# Hot-spot temperature in megasonic cleaning: limits, scaling and the choice of dissolved gas

A collapsing gas bubble turns the work of the surrounding liquid into internal energy of its gas. This study derives the resulting peak temperature, finds its limiting forms, and evaluates them for a hydrogen-filled bubble in hydrogenated water at 750 kHz.

## Premises and notation

A spherical bubble starts at rest with radius $R_m$ and volume $V_m$. It holds a fixed amount of ideal gas with constant heat capacities, at temperature $T_0$ and pressure $p_g$. The liquid is incompressible and inviscid, with density $\rho$ and constant far pressure $p_m>p_g$. Vapour and surface tension are left out, and the bubble wall stays at $T_0$.

The dimensionless quantities are

$$
P=\frac{p_m}{p_g},\quad g=\gamma-1,\quad \theta=\frac{T}{T_0},\quad x=\frac{V}{V_m},\quad L=\ln\frac1x .
$$

Here $\gamma$ is the ratio of heat capacities. $Q$ is the heat passed from gas to liquid, in units of $p_gV_m$, and is counted positive when it leaves the gas. The temperature $T$ is the mean gas temperature.

By equipartition, a gas with $n$ classical quadratic degrees of freedom per molecule has $g=2/n$. A monatomic gas has $n=3$ and $\gamma=5/3$. A rigid, classically rotating diatomic gas has $n=5$ and $\gamma=7/5$. The second case is the model used for hydrogen.

## Energy balance at minimum volume

When the bubble reaches minimum volume, the liquid is at rest again. Its work $p_m(V_m-V)$ has become internal energy and heat. The internal energy gained is $p_gV_m(\theta-1)/g$, so

$$
\theta(V_{\min})=1+g\,[P(1-x)-Q]. \tag{1}
$$

At any other moment the kinetic energy of the liquid, in units of $p_gV_m$, is also subtracted in the bracket. The peak $\theta_{\max}$ therefore exceeds $\theta(V_{\min})$ by at most $g$ times the heat lost between the peak and minimum volume. For adiabatic compression $Q=0$, and the two are equal. If in addition $x\ll1$, then

$$
\boxed{T_{\max}=T_0\left[1+(\gamma-1)\frac{p_m}{p_g}\right]} \tag{2}
$$

Since $x>0$, and $Q\ge0$ for a gas that stays at or above the wall temperature, equation (2) is an upper bound under the stated premises.

The ideal gas law gives $p_gV_m=Nk_BT_0$ for $N$ molecules. The rise in equation (2) is therefore $g\,p_mV_m/(Nk_B)$. At fixed $N$ and $V_m$ it does not depend on the water temperature. At fixed $p_g$ it is proportional to $T_0$.

## Dimensional analysis

With heat conduction included, $T_{\max}$ can depend on $T_0,p_m,p_g,R_m,\rho$, the gas conductivity $k$, and $\gamma$. The first six quantities span four dimensions: mass, length, time and temperature. They form two independent groups, which can be chosen as $P$ and

$$
\Pi=\frac{p_gR_m}{5kT_0}\sqrt{\frac{2p_m}{3\rho}} . \tag{3}
$$

Hence $T_{\max}/T_0=F(P,\gamma,\Pi)$. The numerical factors in $\Pi$ are derived below. If $k=0$, the remaining quantities form the group $P$ alone. Radius, density and frequency then drop out, as they do in equation (2).

## Adiabatic limit: small and large pressure ratio

The adiabatic law $\theta=x^{-g}$ turns equation (1) into

$$
x^{-g}-1=gP(1-x). \tag{4}
$$

The left side minus the right side is convex in $x$. It vanishes at $x=1$, where its slope is $g(P-1)$, and it diverges as $x\to0$. For $P>1$ there is thus one further root in $0<x<1$, and this root is the minimum volume.

**Large $P$.** Equation (4) says that the rise falls short of equation (2) by exactly the fraction $x$. Inserting $x\simeq(1+gP)^{-1/g}$ gives the leading correction

$$
\theta_{\max}\simeq1+gP-gP(1+gP)^{-1/g}. \tag{5}
$$

Solving equation (4) for $P$ locates any chosen accuracy. A shortfall of $x=1/100$ occurs at $P=13.4$ for $\gamma=7/5$ and at $P=31.1$ for $\gamma=5/3$.

**$P$ slightly above 1.** Put $P=1+\delta$ and $x=1-\varepsilon$. Expanding equation (4) and dividing by $g\varepsilon$ gives

$$
\frac{\gamma}{2}\varepsilon+\frac{\gamma(\gamma+1)}{6}\varepsilon^2+\dots=\delta .
$$

Solving for $\varepsilon$ and using $\theta-1=gP\varepsilon$ yields

$$
\theta_{\max}-1=g\left[\frac{2\delta}{\gamma}+\frac{2(\gamma-2)}{3\gamma^2}\delta^2+O(\delta^3)\right]. \tag{6}
$$

**Crossover.** The leading lines $2g(P-1)/\gamma$ and $gP$ meet at

$$
P_\times=\frac{2}{2-\gamma}.
$$

This is $10/3$ for the rigid diatomic gas and $6$ for the monatomic gas.

## Adiabatic limit: small and large $\gamma-1$

As $g\to0$ at fixed $P$, equation (4) becomes $\ln(1/x)=P(1-x)$. Its root below 1 is

$$
x_0=-\frac{W(-Pe^{-P})}{P},\qquad \theta_{\max}-1\simeq gP(1-x_0), \tag{7}
$$

where $W$ is the principal Lambert function. For large $P$ this gives $x_0\simeq e^{-P}$.

The first effect of finite $g$ on the compressed volume follows from

$$
-\frac{\ln(1+gP)}{g}=-P+\frac{gP^2}{2}-\dots
$$

For large $P$, the exponential form $e^{-P}$ is off by a factor of about $e$ where the second term equals 1, at $g=2/P^2$. The logarithmic slope $d\ln x/d\ln P=-P/(1+gP)$ changes from $-P$, the exponential form, to $-1/g$, a power law, around $g_\times=1/P$. Replacing $1+gP$ by $gP$ changes $\ln x$ by about $1/(g^2P)$ when $gP\gg1$. When $g^2P\gg1$, the minimum volume is therefore $x\simeq(gP)^{-1/g}$. The largest value allowed by $g=2/n$ with $n\ge3$ is $g=2/3$, for which $x\simeq(2P/3)^{-3/2}$.

## Adding heat conduction

Let compression work heat a sphere of radius $R$ uniformly and slowly, with power $w$ per volume. Steady conduction to a wall at $T_0$ gives the profile $w(R^2-r^2)/(6k)$ above $T_0$. Its volume mean is $wR^2/(15k)$. The total power is $4\pi R^3w/3$, so the heat flow is

$$
\dot Q_{\rm heat}=20\pi Rk(T-T_0). \tag{8}
$$

The lumped model adopts equation (8), with constant $k$, throughout the collapse.

The kinetic energy of the liquid is $2\pi\rho R^3\dot R^2$, which follows from integrating the incompressible radial flow. Equating it to the liquid work minus the work $p_gV_mA$ done on the gas gives

$$
|\dot R|=\sqrt{\frac{2p_m}{3\rho}}\;x^{-1/2}S,\qquad
S^2=1-x-\frac{A}{P},\qquad A=\int_0^L\theta\,dL' .
$$

During compression $dL/dt=3|\dot R|/R$. Dividing the heat flow by this rate and by $p_gV_m$ gives the energy equation

$$
\frac1g\frac{d\theta}{dL}=\theta-\frac{\theta-1}{\mathrm{Pe}},\qquad
\frac{dQ}{dL}=\frac{\theta-1}{\mathrm{Pe}},\qquad
\mathrm{Pe}=\Pi e^{7L/6}S . \tag{9}
$$

The local number $\mathrm{Pe}$ compares heating with conduction. For $\Pi\ll1$ and $P\gg\ln(1/\Pi)$, the growing factor $e^{7L/6}$ makes the collapse nearly isothermal at first and nearly adiabatic later.

### Large $\Pi$: weak heat loss

To first order in $1/\Pi$, the adiabatic path $\theta=e^{gL}$ may be inserted into $dQ/dL$. For $P\to\infty$, $S^2=1-e^{-L}$ and

$$
Q\simeq\frac{K}{\Pi},\qquad
K=B\!\left(\tfrac76-g,\tfrac12\right)-B\!\left(\tfrac76,\tfrac12\right), \tag{10}
$$

with the beta function $B$. As $P\to\infty$, the peak and the turning point both move to $L\to\infty$, and the heat lost between them vanishes. The peak temperature is thus lowered by $gT_0K/\Pi$. The integral converges because $g\le2/3<7/6$. The model has $K=0.541$ for $\gamma=7/5$ and $K=1.32$ for $\gamma=5/3$.

### Small $\Pi$ with strong drive: logarithmic heat loss

Let $L_s$ be the first point where $\mathrm{Pe}=1$ on the isothermal path. For $P\gg\ln(1/\Pi)\gg1$, $S$ varies slowly near this point. With $y=L-L_s$, one may then use $\mathrm{Pe}=e^{7y/6}$. Define

$$
a=\frac{6g}{7},\qquad z=ae^{-7y/6},\qquad \varphi=\theta-1 .
$$

Equation (9) becomes

$$
z\varphi'=(z-a)\varphi-a . \tag{11}
$$

The solution that vanishes at early times, $z\to\infty$, is

$$
\varphi(z)=a\int_0^\infty e^{-zs}(1+s)^{a-1}\,ds .
$$

The heat released after $y=-Y$ is $g^{-1}\int_0^Z\varphi\,dz$, with $Z=ae^{7Y/6}$. Extending the late-time limit to $z=0$ uses the premise that $P$ is large, so that the turning point lies far beyond $L_s$. Integration over $z$ gives

$$
\int_0^Z\varphi\,dz=a\int_0^\infty\frac{1-e^{-Zs}}{s}(1+s)^{a-1}ds .
$$

Insert a factor $s^\epsilon$ and let $\epsilon\to0$. The first part is $B(\epsilon,1-a-\epsilon)$, and the second approaches $\Gamma(\epsilon)Z^{-\epsilon}$ for large $Z$. Their poles cancel, leaving $a[\ln Z-\psi(1-a)]$, where $\psi$ is the digamma function. The isothermal stage before $y=-Y$ releases $L_s-Y$. Adding the two stages removes $Y$:

$$
Q\simeq L_s+c,\qquad c=\frac67\left[\ln a-\psi(1-a)\right]. \tag{12}
$$

It remains to find $L_s$. On the isothermal path $\theta=1$, so $A=L$ and $S^2=1-e^{-L}-L/P$. Setting $\mathrm{Pe}=1$ gives, to first order in $L_0/P$,

$$
L_s\simeq L_0\left(1+\frac{3}{7P}\right),\qquad L_0=\frac67\ln\frac1\Pi . \tag{13}
$$

Terms of order $e^{-L_0}$ are dropped. With the turning point far beyond $L_s$, the heat lost between the peak and minimum volume is dropped as well, as is $x$. Equation (1) then gives the peak temperature

$$
\boxed{\frac{T_{\max}}{T_0}\simeq1+(\gamma-1)\left[P-L_0\left(1+\frac{3}{7P}\right)-c\right]} \tag{14}
$$

Conduction subtracts a logarithm from the pressure ratio. A tenfold increase in $k$ at fixed other inputs lowers $T_{\max}$ by $\frac67gT_0\ln10$ to leading order.

### Very small $\Pi$: no adiabatic stage

If $\mathrm{Pe}$ stays far below 1 throughout the collapse, equation (9) gives $\theta-1\simeq\mathrm{Pe}$ on the isothermal path. For large $P$ the maximum of $e^{7L/3}(1-L/P)$ lies at $L=P-3/7$. Hence

$$
\theta_{\max}-1\simeq\frac{\Pi}{\Pi_*},\qquad
\Pi_*=\sqrt{\frac{7P}{3}}\;e^{1/2-7P/6}. \tag{15}
$$

The near-isothermal form ends at $\Pi\sim\Pi_*$; equation (14) also requires $P\gg\ln(1/\Pi)$. The crossover from logarithmic to weak heat loss lies at $\Pi\sim1$.

| Regime | Peak temperature, leading form |
|---|---|
| $\Pi\gg1$, $P\gg1$ | $T_0[1+g(P-K/\Pi)]$ |
| $\Pi_*\ll\Pi\ll1$, $P\gg\ln(1/\Pi)$ | $T_0[1+g(P-L_0-c)]$ |
| $\Pi\ll\Pi_*$, $P\gg1$ | $T_0[1+\Pi/\Pi_*]$ |

## Where frequency enters

Frequency enters through bubble size. Let the collapse take a fraction $\sigma$ of the acoustic period $1/f$, and estimate its duration from the motion without gas pressure. Then

$$
\frac{\sigma}{f}=R_m\sqrt{\frac{3\rho}{2p_m}}\int_0^1\frac{r^{3/2}\,dr}{\sqrt{1-r^3}}
=\frac{R_m}{3}\sqrt{\frac{3\rho}{2p_m}}\;B\!\left(\tfrac56,\tfrac12\right). \tag{16}
$$

Solving for $R_m$ and inserting it into equation (3) gives

$$
\Pi=\frac{2\sigma p_gp_m}{5B(\frac56,\frac12)\,\rho kT_0f}. \tag{17}
$$

Thus $R_m$ and $\Pi$ both scale as $1/f$. At fixed pressures, the temperature deficit from conduction grows as $f$ when $\Pi\gg1$, and as $\frac67gT_0\ln f$ in the logarithmic regime. In the near-isothermal regime, the temperature rise falls as $1/f$.

## Numbers for hydrogenated water

The water is at 298 K and the drive at 750 kHz. The model assumes a liquid pressure $p_m$ of 200 kPa, an initial gas pressure $p_g$ of 10 kPa, a liquid density of 1000 kg/m³, and a time fraction $\sigma=0.25$. The hydrogen model has $\gamma=7/5$ and an assumed conductivity of 0.2 W/(m K).

These inputs give $P=20$ and a starting radius of 5.15 µm. The adiabatic bound is 2682 K. Solving equation (4) with its finite final volume gives 2670 K.

Conduction changes the result more than the finite final volume does. Equation (17) gives $\Pi=0.00200$, while equation (15) gives $\Pi_*=8.28 \times 10^{-10}$. The model therefore has $\Pi_*<\Pi<1$. Equation (12) gives $c=0.238$, and the total heat loss is $Q=5.68$. Equation (14) then estimates a peak temperature of 2000 K. The share of liquid work passed to the water as heat is 28.4 %.

At the same pressures, $\Pi=1$ would occur at 1.50 kHz. Within the logarithmic regime, each tenfold increase in frequency lowers the peak by 235 K to leading order. A factor of two in $\sigma$ or $k$ shifts it by 70.8 K to the same order.

## Choosing the dissolved gas

Two comparison gases separate the roles of heat capacity and conductivity. Both have an assumed conductivity of 0.025 W/(m K). One is a rigid diatomic gas and the other is monatomic. All other inputs are unchanged.

| Model gas | $\gamma$ | $k$ in W/(m K) | $\Pi$ | Adiabatic bound in K | Equation (14) in K |
|---|---:|---:|---:|---:|---:|
| Hydrogen model | 7/5 | 0.2 | 0.00200 | 2682 | 2000 |
| Less conductive diatomic | 7/5 | 0.025 | 0.0160 | 2682 | 2220 |
| Less conductive monatomic | 5/3 | 0.025 | 0.0160 | 4270 | 3240 |

The first two rows have the same adiabatic bound, so their difference comes from conduction. The last two have the same conductivity, so their difference comes from $\gamma$. For these inputs, changing $\gamma$ has the larger effect on the estimated peak.

The amount of gas inside the bubble matters as well. At fixed $V_m$ and $T_0$, $p_g$ is proportional to the number of gas molecules. Halving $p_g$ doubles $P$ and halves $\Pi$. For the hydrogen model, the estimate from equation (14) then rises from 2000 K to 4320 K.

Raising $p_g$ moves the model towards the isothermal regime. With $p_m$, $f$ and $k$ fixed, equation (17) makes $\Pi$ proportional to $1/P$. Setting $\Pi=\Pi_*$ places the end of the near-isothermal form at $P=5.82$, or $p_g=34.4$ kPa. Within the regime of equation (14), a cooler hot spot follows from more gas in the bubble, a smaller $\gamma$, or a larger $k$. A hotter one follows from the opposite changes.

How strongly do the gas pressure in the bubble and the choice of gas change the hot-spot temperature? The plot shows equation (14) against $p_g$ for the three model gases, with the adiabatic bound for $\gamma=7/5$, at a fixed frequency of 750 kHz, $p_m=200$ kPa, $T_0=298$ K, $\rho=1000$ kg/m³ and $\sigma=0.25$. Every curve falls as $p_g$ rises; the two diatomic gases lie below their common bound by the conduction loss, while the monatomic gas stays above that bound over the whole range shown.

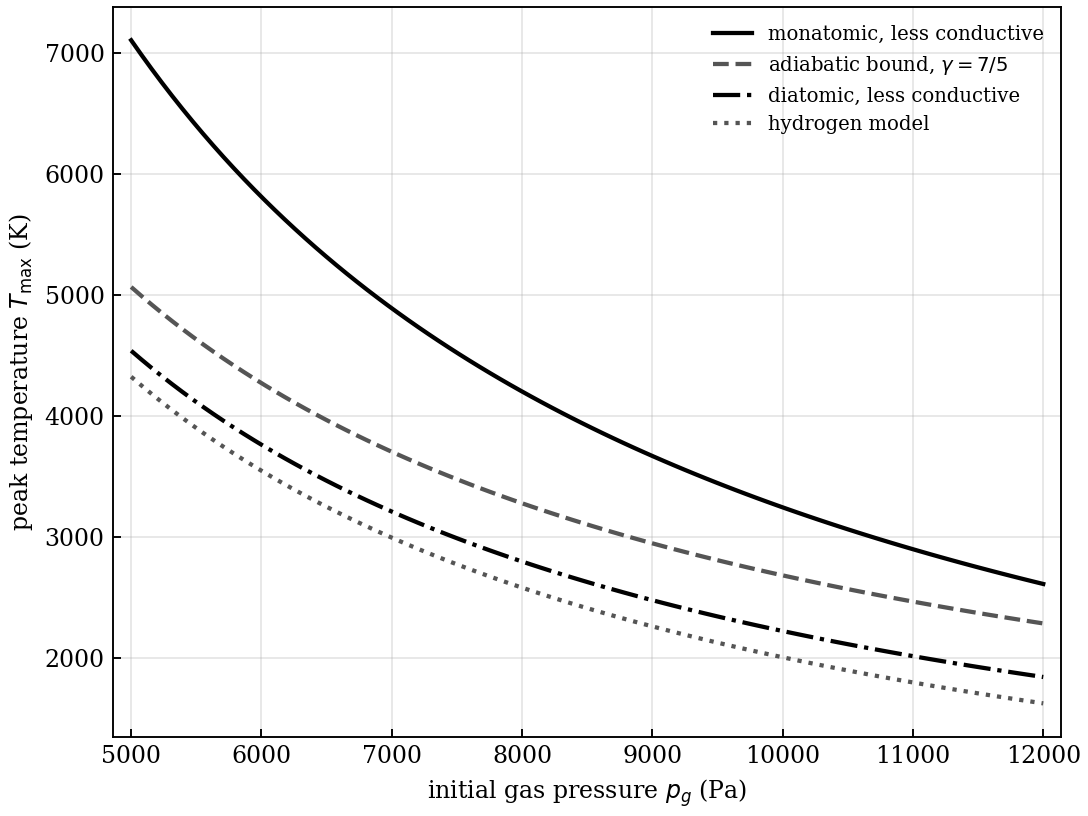

